Total spin from the quadratic Casimir operator of U(n)

Conventions

Electrons occupy n orthonormal spatial orbitals, labelled p, q, r, s = 1, …, n. The letters σ, τ, ρ, ω run over the spin values α and β, and j, k, l, m stand for combined labels such as pσ. The creation and annihilation operators obey

f_j f†_k + f†_k f_j = δ_jk,   f_j f_k = −f_k f_j,   f†_j f†_k = −f†_k f†_j,

and each f_j annihilates the normalised vacuum |0⟩. Summing over spin, or over orbitals, defines two families of operators:

E_pq = Σ_σ f†_pσ f_qσ,   T_στ = Σ_p f†_pσ f_pτ.

The electron number is N = Σ_p E_pp = T_αα + T_ββ, and the same letter denotes its eigenvalue. In units of ħ the spin operators are

S₊ = T_αβ,   S₋ = T_βα,   S_z = ½(T_αα − T_ββ),

Ŝ² = S_z² + ½(S₊S₋ + S₋S₊).

The eigenvalues of Ŝ² are S(S+1), with S ≥ 0.

Problem 1. The generators

Find the commutators [E_pq, E_rs] and [E_pq, T_στ].

Solution. Move the creation operators to the left in a product of two pairs:

f†_j f_k f†_l f_m = δ_kl f†_j f_m + f†_j f†_l f_m f_k.   (1)

Passing f_k through f†_l gives one minus sign, and passing it through f_m gives a second.

Pause and predict: does the four-operator term survive in a commutator?

Exchanging the two pairs swaps both the creators and the annihilators in that term, which leaves it unchanged. It therefore cancels:

[f†_j f_k, f†_l f_m] = δ_kl f†_j f_m − δ_jm f†_l f_k.

Summing over the spins gives

[E_pq, E_rs] = δ_qr E_ps − δ_ps E_rq.   (2)

These are the commutation relations of the n × n matrix units, so the E_pq generate the group U(n) of unitary transformations of the orbitals. For the mixed commutator, the Kronecker deltas remove both sums and leave two equal terms:

[E_pq, T_στ] = f†_pσ f_qτ − f†_pσ f_qτ = 0.   (3)

Each operator built from the E_pq thus commutes with the spin operators.

Problem 2. The Casimir operator

Show that C = Σ_pq E_pq E_qp commutes with every generator.

Solution. The product rule and (2) give

[E_pq E_qp, E_rs] = E_pq(δ_pr E_qs − δ_qs E_rp) + (δ_qr E_ps − δ_ps E_rq)E_qp.

Pause and predict: which terms pair off after summing over p and q?

The first cancels the fourth, and the second cancels the third:

[C, E_rs] = Σ_q E_rq E_qs − Σ_p E_ps E_rp + Σ_p E_ps E_rp − Σ_q E_rq E_qs = 0.

C is the quadratic Casimir operator of U(n). Setting p = q in (2) and summing shows that N also commutes with every generator. By Schur's lemma, C and N each take a single value throughout an irreducible representation, or irrep.

Problem 3. The two-electron part

Define

e_pqrs = Σ_στ f†_pσ f†_rτ f_sτ f_qσ,   X = Σ_pq e_pqqp.

Express C through X, and find what X does to a two-electron determinant.

Solution. Summing (1) over the spins gives

E_pq E_rs = δ_qr E_ps + e_pqrs.   (4)

Pause and predict: with r = q and s = p, does the first term sum to N or to nN?

That term becomes E_pp for each of the n values of q, so

C = nN + X.   (5)

Now let X = Σ f†_pσ f†_qτ f_pτ f_qσ act on f†_rρ f†_sω|0⟩. The annihilators can remove the two electrons in two ways. The choice qσ = rρ, pτ = sω yields f†_sρ f†_rω|0⟩. The choice qσ = sω, pτ = rρ yields −f†_rω f†_sρ|0⟩, which is the same state. Hence

X f†_rρ f†_sω|0⟩ = 2 f†_sρ f†_rω|0⟩.   (6)

For two electrons, X is twice the operator that exchanges the orbital labels and leaves the spin labels in place.

Problem 4. The same construction for spin

Express D = Σ_στ T_στ T_τσ through N and Ŝ².

Solution. The four terms are

D = T_αα² + T_ββ² + S₊S₋ + S₋S₊.

Pause and predict: can D contain a term proportional to N S_z?

Since T_αα = N/2 + S_z and T_ββ = N/2 − S_z, the cross terms cancel and the squares add to N²/2 + 2S_z². The definition of Ŝ² then gives

D = N²/2 + 2Ŝ².   (7)

Problem 5. Joining orbitals and spin

Express D through X, and so relate C to the total spin.

Solution. Apply (1) with j = pσ, k = pτ, l = qτ and m = qσ:

D = Σ_pqστ (δ_pq f†_pσ f_qσ + f†_pσ f†_qτ f_qσ f_pτ).

The first term gives N for each of the two values of τ.

Pause and predict: is the second term +X or −X?

Its annihilators stand in the order f_qσ f_pτ, whereas X has f_pτ f_qσ. They anticommute, so

D = 2N − X.   (8)

Adding (5) and (8) eliminates the two-electron part: C + D = N(n+2). Inserting (7) gives the central result,

Σ_pq E_pq E_qp = N(n+2) − N²/2 − 2Ŝ².   (9)

Equating (7) and (8) instead gives 2Ŝ² = −X + 2N − N²/2, that is,

Ŝ² = −½ Σ_pq e_pqqp − N(N−4)/4.   (10)

The premises were the anticommutation relations and a common set of n orthonormal orbitals for both spins. Both equations are therefore operator identities on the whole Fock space of these orbitals. For a normalised N-electron state, (10) yields ⟨Ŝ²⟩ from the elements ⟨e_pqqp⟩ of the spin-summed two-electron density matrix.

Two cases check the constants. For one electron X vanishes, and (10) gives Ŝ² = 3/4. For completely filled orbitals E_pq acts as 2δ_pq, so C = 4n; equation (9) with N = 2n and S = 0 gives 2n(n+2) − 2n² = 4n.

Problem 6. The eigenvalue from the highest weight

By the highest-weight theorem, a finite-dimensional irrep of U(n) contains a state |λ⟩, unique up to a factor, with

E_ii|λ⟩ = λ_i|λ⟩,   E_pq|λ⟩ = 0 for p < q,

where the integers λ_1 ≥ λ_2 ≥ … ≥ λ_n label the irrep. Find the value C(λ) of the Casimir operator without using spin.

Solution. Separate the diagonal terms and group the others in pairs:

C = Σ_i E_ii² + Σ_(p<q) (E_pq E_qp + E_qp E_pq).

Pause and predict: which product in each pair annihilates |λ⟩, and what can be done with the other?

The product E_qp E_pq annihilates it, because E_pq acts first. By (2), the other product equals E_qp E_pq + E_pp − E_qq. Therefore

C(λ) = Σ_i λ_i² + Σ_(p<q) (λ_p − λ_q).

In the last sum a given λ_i appears n − i times with a plus sign and i − 1 times with a minus sign. Its net coefficient is n + 1 − 2i, so

C(λ) = Σ_i λ_i(λ_i + n + 1 − 2i).   (11)

Problem 7. The spin of an electronic irrep

Each λ_i is an orbital occupation, so for electrons it is 2, 1 or 0. Write the irrep as [2^a 1^b 0^c], with a twos, b ones and c zeros; then a + b + c = n and N = 2a + b. Evaluate (11) and compare it with (9).

Solution. The twos occupy positions 1 to a, and the ones occupy positions a + 1 to a + b. The two arithmetic series are

Σ_(i=1…a) 2(n + 3 − 2i) = 2a(n + 2 − a),

Σ_(i=a+1…a+b) (n + 2 − 2i) = b(n + 1 − 2a − b).

The zeros contribute nothing, and the total is

C(λ) = (2a + b)(n+2) − 2a² − 2ab − b² − b.

Since N²/2 = 2a² + 2ab + b²/2, this becomes

C(λ) = N(n+2) − N²/2 − 2(b/2)(b/2 + 1).   (12)

Pause and predict: what is the total spin?

Comparison with (9) gives S(S+1) = (b/2)(b/2 + 1), so every state of the irrep has S = b/2.

For an independent check, take the determinant with the first a orbitals doubly occupied and the next b occupied by α electrons. An operator E_pq with p < q annihilates it, because each electron it could move would land in a filled spin orbital. It is thus a highest-weight state of [2^a 1^b 0^c]. It is also annihilated by S₊ and has S_z = b/2, so its spin is b/2. Equations (9) and (11) agree, and N and S fix the irrep:

a = N/2 − S,   b = 2S,   c = n − N/2 − S.

Problem 8. Singlets and triplet of H₂

Fix two protons a distance R apart. Place a real, normalised, spherically symmetric function χ_A on one and its translated copy χ_B on the other, with overlap w. The n = 2 orthonormal orbitals

g = (χ_A + χ_B)/√(2(1 + w)),   u = (χ_A − χ_B)/√(2(1 − w))

are even and odd under inversion through the midpoint; number them 1 and 2. Classify the two-electron states by C and S.

Solution. With n = N = 2, equations (5) and (9) reduce to

C = 4 + X = 6 − 2Ŝ².   (13)

Two electrons in four spin orbitals give six determinants. Four have S_z = 0; write them as |pq⟩ = f†_pα f†_qβ|0⟩. By (6), X|pq⟩ = 2|qp⟩.

Pause and predict: which combination of |gu⟩ and |ug⟩ is a singlet?

The symmetric combination has X = 2, as do the closed shells. By (13), the three states

|gg⟩,   |Ψ₁⟩ = (|gu⟩ + |ug⟩)/√2,   |uu⟩

have C = 6 and S = 0. For the two determinants with parallel spins, exchanging the orbital labels reverses the sign, as it does for the antisymmetric combination. Thus

f†_gα f†_uα|0⟩,   |Ψ₃⟩ = (|gu⟩ − |ug⟩)/√2,   f†_gβ f†_uβ|0⟩

have X = −2, C = 2 and S = 1. They are the triplet components with S_z = 1, 0 and −1.

Equation (11) gives the same values. For the singlets λ = (2, 0), and C = 2(2 + 3 − 2) = 6. For the triplet λ = (1, 1), and C = (1 + 3 − 2) + (1 + 3 − 4) = 2.

Pause and predict: which of these states does E_ug connect?

It moves an electron from g to u without changing its spin, so

E_ug|gg⟩ = √2|Ψ₁⟩,   E_ug|Ψ₁⟩ = √2|uu⟩,   E_ug|Ψ₃⟩ = 0.

The three singlets form one three-dimensional irrep of U(2), with highest-weight state |gg⟩. Each triplet component is annihilated by both E_ug and E_gu and forms a one-dimensional irrep.

Problem 9. A determinant of mixed spin

In H₂, put the α electron in the orbital g cos θ + u sin θ and the β electron in g cos θ − u sin θ. Find ⟨Ŝ²⟩ and the triplet weight, and evaluate them at θ = 0.4 rad.

Solution. Expanding in the common orbitals g and u gives

|Φ⟩ = cos²θ |gg⟩ − sin²θ |uu⟩ − √2 sin θ cos θ |Ψ₃⟩.

Pause and predict: for which θ between 0 and π/4 is this a pure singlet?

The triplet coefficient vanishes in that interval at θ = 0 and nowhere else. Weighting the eigenvalues of X by the squared coefficients gives

⟨X⟩ = 2(cos⁴θ + sin⁴θ) − 4 sin²θ cos²θ = 2 cos²2θ.

By (10) with N = 2,

⟨Ŝ²⟩ = 1 − ½⟨X⟩ = sin²2θ.

Since C has the eigenvalues 6 and 2 in this space, (C − 2)/4 projects onto the singlets and (6 − C)/4 onto the triplet. The triplet weight is therefore (6 − ⟨C⟩)/4 = ½ sin²2θ. At the given angle, ⟨Ŝ²⟩ = 0.515, ⟨C⟩ = 4.97, and the triplet weight is 0.257.

Problem 10. The singlet–triplet splitting of H₂

Use atomic units, with lengths in bohr (a₀) and energies in hartree. Take the non-relativistic, spin-free Hamiltonian restricted to g and u:

H = 1/R + Σ_pq h_pq E_pq + ½ Σ_pqrs (pq|rs) e_pqrs.

Here h_pq is the matrix element of kinetic energy and nuclear attraction, and (pq|rs) is the Coulomb interaction between the orbital products pq and rs. Express H through C for the states with one electron in each orbital. Evaluate the splitting for a model with normalised Gaussians χ ∝ exp(−γx²), where x is the distance from the proton, using the assumed values γ = 0.4 a₀⁻² and R = 1.4 a₀.

Solution. Inversion symmetry makes h_gu vanish, together with each two-electron integral that has an odd number of u labels. The operators e_gggg, e_uuuu, e_gugu and e_ugug each remove two electrons from one orbital, so they give zero on these states. By (4), e_gguu and e_uugg both act as E_gg E_uu = 1.

Pause and predict: what do the remaining operators, e_guug and e_uggu, add up to?

Their sum acts as X, because the other two terms of X give zero. Define J = (gg|uu), K = (gu|ug) and W₀ = 1/R + h_gg + h_uu + J. On these states,

H = W₀ + ½K X = W₀ + ½K(C − 4).   (14)

The singlet Ψ₁, with C = 6, has energy W₀ + K. The triplet, with C = 2, has energy W₀ − K.

To find K, note that the orbital product is gu = (χ_A² − χ_B²)/(2√(1 − w²)). Let v(d) be the Coulomb interaction of two distributions χ² whose centres are a distance d apart. Then

K = [v(0) − v(R)]/(2(1 − w²)).

For the Gaussians, w = exp(−γR²/2). At wave number k, the Fourier transform of χ² about its centre is exp(−k²/(8γ)), and that of the Coulomb potential is 4π/k². Integrating over the directions of the wave vector leaves

v(d) = (2/π) ∫₀^∞ exp(−k²/(4γ)) [sin(kd)/(kd)] dk = erf(d√γ)/d,

with v(0) = 2√(γ/π). Since sin(kR)/(kR) < 1 for kR > 0, K is positive and the triplet lies below Ψ₁.

The assumed parameters give w = 0.676, v(0) = 0.714 hartree, v(R) = 0.564 hartree and K = 0.138 hartree. In this model of H₂, the open-shell singlet in the irrep (2, 0) lies above the triplet in the irrep (1, 1) by

½K(6 − 2) = 0.276 hartree = 7.50 eV.

The proton distance R is varied in the plot, which shows the splitting between Ψ₁ and the triplet at fixed γ = 0.4 a₀⁻² and marks the assumed R = 1.4 a₀. The splitting is positive throughout and rises with R, merging with v(0) − v(R) as the overlap w dies away and then slowly approaching v(0) = 19.4 eV. At short distances v(0) − v(R) tends to zero, but so does the overlap-dependent denominator of K, and the splitting stays finite.

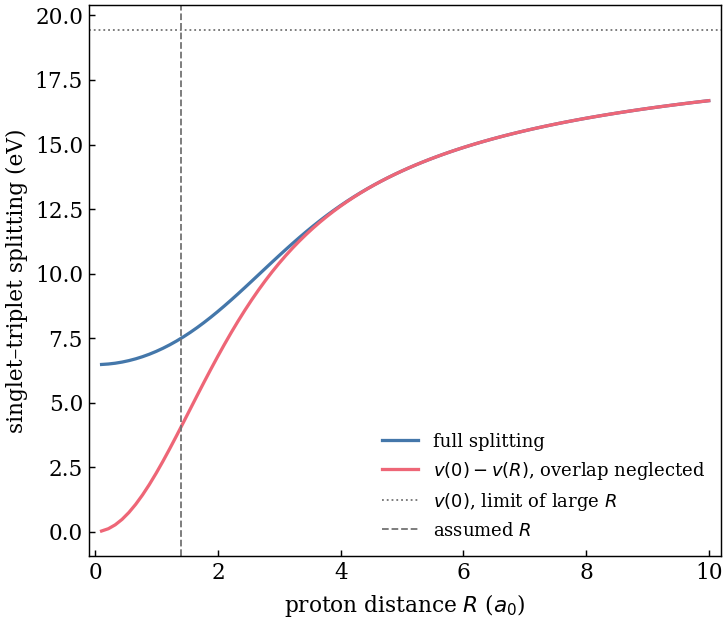

